## When does a fully inverted atom array start with a superradiant burst?

I model a planar tweezer array of ytterbium atoms as two-level emitters with an assumed transition wavelength $\lambda$ of 1390 nm. All atoms start excited, so none has a mean dipole. How does the geometry decide whether the photon emission rate first rises or falls? What is the smallest array that shows a rise, can it be solved in closed form, and how does it compare with larger arrays?

---

### Answer

The rate initially rises if and only if the eigenvalues of the decay matrix, in units of the single-atom rate, have a variance above 1. It takes three atoms to meet this condition, and the equilateral triangle can be solved at all times.

### Model

Take $N$ identical two-level atoms at fixed positions in free space, with a common linear dipole orientation, decay rate $\Gamma$ and lowering operators $\sigma_i$. With the field in vacuum, the Born–Markov master equation in the rotating frame ($\hbar=1$) is

$$\dot\rho=-i[H,\rho]-\tfrac12\{R,\rho\}+\sum_{ij}\Gamma_{ij}\,\sigma_j\rho\,\sigma_i^\dagger,$$

$$H=\sum_{i\ne j}J_{ij}\,\sigma_i^\dagger\sigma_j,\qquad R=\sum_{ij}\Gamma_{ij}\,\sigma_i^\dagger\sigma_j .$$

The real, symmetric couplings $J_{ij}$ and $\Gamma_{ij}$ depend on the distance $r_{ij}$ and on the angle between dipole and pair axis, and $\Gamma_{ii}=\Gamma$. The photon rate, summed over directions and polarisations, is $I=\langle R\rangle$. The initial state $|E\rangle$ has all atoms excited, and a *burst* means $\dot I(0)>0$.

Write $k=2\pi/\lambda$, $x=kr_{ij}$ and $\Gamma_{ij}=\Gamma\gamma(x)$. For dipoles perpendicular or parallel to the pair axis,

$$\gamma_\perp=\frac32\left(\frac{\sin x}{x}+\frac{\cos x}{x^2}-\frac{\sin x}{x^3}\right),\qquad \gamma_\parallel=3\left(\frac{\sin x}{x^3}-\frac{\cos x}{x^2}\right).$$

Both have the form

$$\gamma(x)=\int_{-1}^{1}w(u)\cos(xu)\,du,\qquad w_\perp=\tfrac38(1+u^2),\quad w_\parallel=\tfrac34(1-u^2).$$

Since $w\ge0$, each falls monotonically from 1 on $0<x\le\pi$. For $x\ge\pi$, the inequality $|a\sin x+b\cos x|\le\sqrt{a^2+b^2}$ gives $|\gamma|\le3/(2x)$ in both cases.

### The general criterion

The state $|E\rangle$ is an eigenstate of $H$, and of $R$ with eigenvalue $N\Gamma$. The master equation therefore gives

$$\dot I(0)=G-N^2\Gamma^2,\qquad G=\sum_{ijlm}\Gamma_{ij}\Gamma_{lm}\langle\sigma_i^\dagger\sigma_l^\dagger\sigma_m\sigma_j\rangle .$$

Here $G$ is the initial two-photon coincidence rate, summed over the directions and polarisations of both photons, and we define $g^{(2)}(0)=G/(N\Gamma)^2$. In $|E\rangle$ the expectation value is $(1-\delta_{il})(\delta_{ij}\delta_{lm}+\delta_{im}\delta_{lj})$, so

$$\dot I(0)=\sum_{ij}\Gamma_{ij}^2-2N\Gamma^2 .$$

The eigenvalues $\Gamma_\nu$ of the decay matrix have mean $\Gamma$, and their squares sum to $\sum_{ij}\Gamma_{ij}^2$. Their normalised variance is thus

$$V=\frac1N\sum_\nu\left(\frac{\Gamma_\nu}{\Gamma}-1\right)^2=\frac1N\sum_{i\ne j}\frac{\Gamma_{ij}^2}{\Gamma^2},$$

and

$$\boxed{\dot I(0)=N\Gamma^2(V-1),\qquad g^{(2)}(0)=1+\frac{V-1}{N}}$$

A burst, initial photon bunching ($g^{(2)}(0)>1$) and $V>1$ are the same condition.

One atom has $V=0$. For two atoms the decay rates $\Gamma\pm\Gamma_{12}$ are non-negative, so $V=\Gamma_{12}^2/\Gamma^2\le1$. A burst needs at least three.

### Three atoms in closed form

Place three atoms on an equilateral triangle of side $d$, with dipoles normal to its plane. All pairs then share the same $J$ and the same $\gamma=\gamma_\perp(kd)$. With $S=\sum_i\sigma_i$ and the excitation number $\hat n=\sum_i\sigma_i^\dagger\sigma_i$,

$$H=J(S^\dagger S-\hat n),\qquad R=\Gamma\left[(1-\gamma)\hat n+\gamma S^\dagger S\right].$$

The sectors with $n=1$ and $n=2$ excitations each split into a symmetric state $B_n$ and a two-dimensional subspace $D_n$ whose amplitudes sum to zero. The master equation and the initial state are invariant under permutations of the atoms and under a common phase rotation of the $\sigma_i$. By Schur's lemma, $\rho$ remains a mixture of $E,B_2,D_2,B_1,D_1$ and the ground state, uniform within each $D_n$.

On these five excited levels $S^\dagger S$ takes the values $3,4,1,3,0$. Hence $H$ commutes with $\rho$, and $J$ drops out at all times. The eigenvalues of $R$ give the total decay rates, and the rate from a state $a$ to a state $b$ is

$$\Gamma\left[\gamma\,|\langle b|S|a\rangle|^2+(1-\gamma)\sum_i|\langle b|\sigma_i|a\rangle|^2\right].$$

The matrix elements needed are $\langle B_2|\sigma_i|E\rangle=1/\sqrt3$, $\langle B_1|\sigma_i|B_2\rangle=2/3$ and $\langle B_1|\sigma_i|D_2\rangle=-c_i/\sqrt3$, where $c_i$ is the amplitude for atom $i$ to be the unexcited one in a normalised $D_2$ state. The rates into $D_n$ follow by subtraction from the totals. In units of $\Gamma$:

| Level | Total rate | To the next lower $B$ | To the next lower $D$ |
|---|---|---|---|
| $E$ | $3$ | $1+2\gamma$ | $2(1-\gamma)$ |
| $B_2$ | $2+2\gamma$ | $\frac43(1+2\gamma)$ | $\frac23(1-\gamma)$ |
| $D_2$ | $2-\gamma$ | $\frac13(1-\gamma)$ | $\frac13(5-2\gamma)$ |

The levels $B_1$ and $D_1$ decay to the ground state at rates $1+2\gamma$ and $1-\gamma$.

Set $\tau=\Gamma t$ and $f_a=(e^{-a\tau}-e^{-3\tau})/(3-a)$. This function solves $y'=-ay+e^{-3\tau}$, and $(f_b-f_a)/(a-b)$ solves $y'=-by+f_a$, both starting from zero. Integrating down the cascade gives the populations

$$p_E=e^{-3\tau},\qquad p_{B_2}=(1+2\gamma)f_{2+2\gamma},\qquad p_{D_2}=2(1-\gamma)f_{2-\gamma},$$

$$p_{B_1}=\frac43(1+2\gamma)^2\,(f_{1+2\gamma}-f_{2+2\gamma})+\frac{2(1-\gamma)^2}{3(1-3\gamma)}\,(f_{1+2\gamma}-f_{2-\gamma}),$$

$$p_{D_1}=\frac{2(1-\gamma)}{3}\left[\frac{1+2\gamma}{1+3\gamma}\,(f_{1-\gamma}-f_{2+2\gamma})+(5-2\gamma)(f_{1-\gamma}-f_{2-\gamma})\right],$$

with limits taken where a denominator vanishes. The emission rate is

$$\frac{I}{\Gamma}=3p_E+(2+2\gamma)p_{B_2}+(2-\gamma)p_{D_2}+(1+2\gamma)p_{B_1}+(1-\gamma)p_{D_1}.$$

For $\gamma\to1$ it reduces to $I/\Gamma=(36\tau-21)e^{-3\tau}+24e^{-4\tau}$.

### Comparison with the criterion

The populations of $B_1$ and $D_1$ start at order $\tau^2$, so

$$\frac{\dot I(0)}{\Gamma^2}=-9+(1+2\gamma)(2+2\gamma)+2(1-\gamma)(2-\gamma)=3(2\gamma^2-1).$$

The first photon leaves the atoms in $B_2$ with probability $(1+2\gamma)/3$ and otherwise in $D_2$. The mean rate just after it is $2(1+\gamma^2)\Gamma$, compared with $3\Gamma$ before, so

$$g^{(2)}(0)=\tfrac23(1+\gamma^2).$$

The burst therefore needs no mean dipole. The first emission removes one excitation, which costs $\Gamma$, and creates correlations that add $2\gamma^2\Gamma$.

The triangle's decay matrix has eigenvalues $\Gamma(1+2\gamma)$ once and $\Gamma(1-\gamma)$ twice, so $V=2\gamma^2$. The boxed formulas with $N=3$ reproduce both results.

A burst requires $|\gamma|>1/\sqrt2$. For $kd\ge\pi$ we have $|\gamma|\le3/(2\pi)<1/\sqrt2$, and below that $\gamma$ is monotonic, so there is a single threshold. It lies at $kd$ = 1.263, which for the model's wavelength is $d$ = 279 nm. Four spacings give:

| $d$ (nm) | $\gamma$ | $V$ | $\dot I(0)/\Gamma^2$ | $g^{(2)}(0)$ |
|---|---|---|---|---|
| 100 | 0.960 | 1.842 | 2.52 | 1.281 |
| 200 | 0.844 | 1.423 | 1.27 | 1.141 |
| 300 | 0.667 | 0.889 | -0.33 | 0.963 |
| 400 | 0.452 | 0.408 | -1.78 | 0.803 |

The first two show a burst. At 100 nm the rate reaches a maximum of 1.058 times $I(0)$ at $\Gamma t$ = 0.143. At 200 nm the maximum is 1.019 times $I(0)$, at $\Gamma t$ = 0.092.

### Larger arrays

For an infinite chain of spacing $d$,

$$V=2\sum_{n\ge1}\gamma(nkd)^2 .$$

For $d\ge\lambda/2$ the bound $|\gamma|\le3/(2x)$ gives $V\le3/4$, so there is no burst. For $d<\lambda/2$, substitute $q=kd\,u$ in the integral for $\gamma$. The numbers $\gamma(nkd)$ are then the Fourier coefficients of the band

$$\frac{\Gamma_q}{\Gamma}=\frac{\lambda}{d}\,w\!\left(\frac{q}{kd}\right)\quad\text{for }|q|<kd,$$

which vanishes in the rest of $-\pi<q\le\pi$. Parseval's theorem gives

$$1+V=\frac{\lambda}{d}\int_{-1}^{1}w^2\,du,\qquad \int_{-1}^{1}w_\parallel^2\,du=\frac35,\quad\int_{-1}^{1}w_\perp^2\,du=\frac{21}{40}.$$

Setting $V=1$ yields the critical spacings $d_c$ below which a burst occurs:

| Array | $d_c/\lambda$ | $d_c$ in the model (nm) |
|---|---|---|
| Triangle, dipoles normal to the plane | 0.2010 | 279 |
| Chain, dipoles perpendicular to it | $21/80$ = 0.2625 | 365 |
| Chain, dipoles along it | $3/10$ = 0.3000 | 417 |

The triangle's $V=2\gamma_\perp(kd)^2$ is the $n=1$ term of the perpendicular chain's sum. More distant neighbours add non-negative terms, which accounts for that chain's larger critical spacing.

The same pair sum for $V$ applies to a square tweezer array with dipoles normal to the plane. At a spacing of 400 nm it gives $V$ = 0.878 for $3\times3$ atoms and $V$ = 1.22 for $4\times4$ atoms. The $4\times4$ model array therefore bursts at a spacing where the triangle, the $3\times3$ array and the infinite perpendicular chain all start with a falling rate.

The plot below shows $V$ against the spacing $d$ at $\lambda$ = 1390 nm for the triangle and the two square arrays, with dipoles normal to the plane, and for the infinite chain in both dipole orientations. Each array starts with a burst where its curve lies above $V=1$, and the triangle needs the tightest spacing, below 279 nm. At the marked spacing of 400 nm, only the $4\times4$ array and the chain with dipoles along it remain above the threshold.

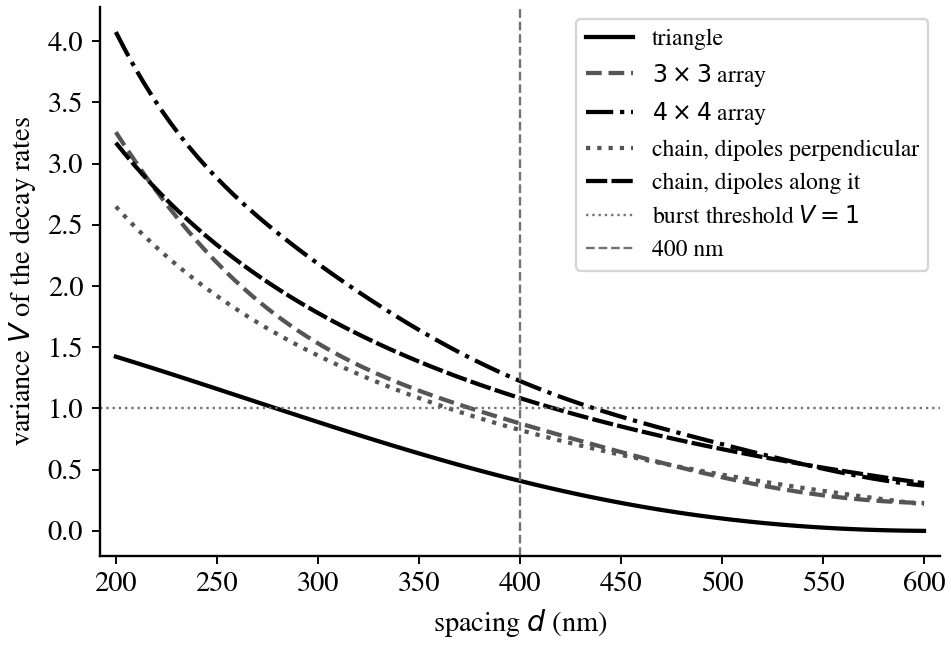

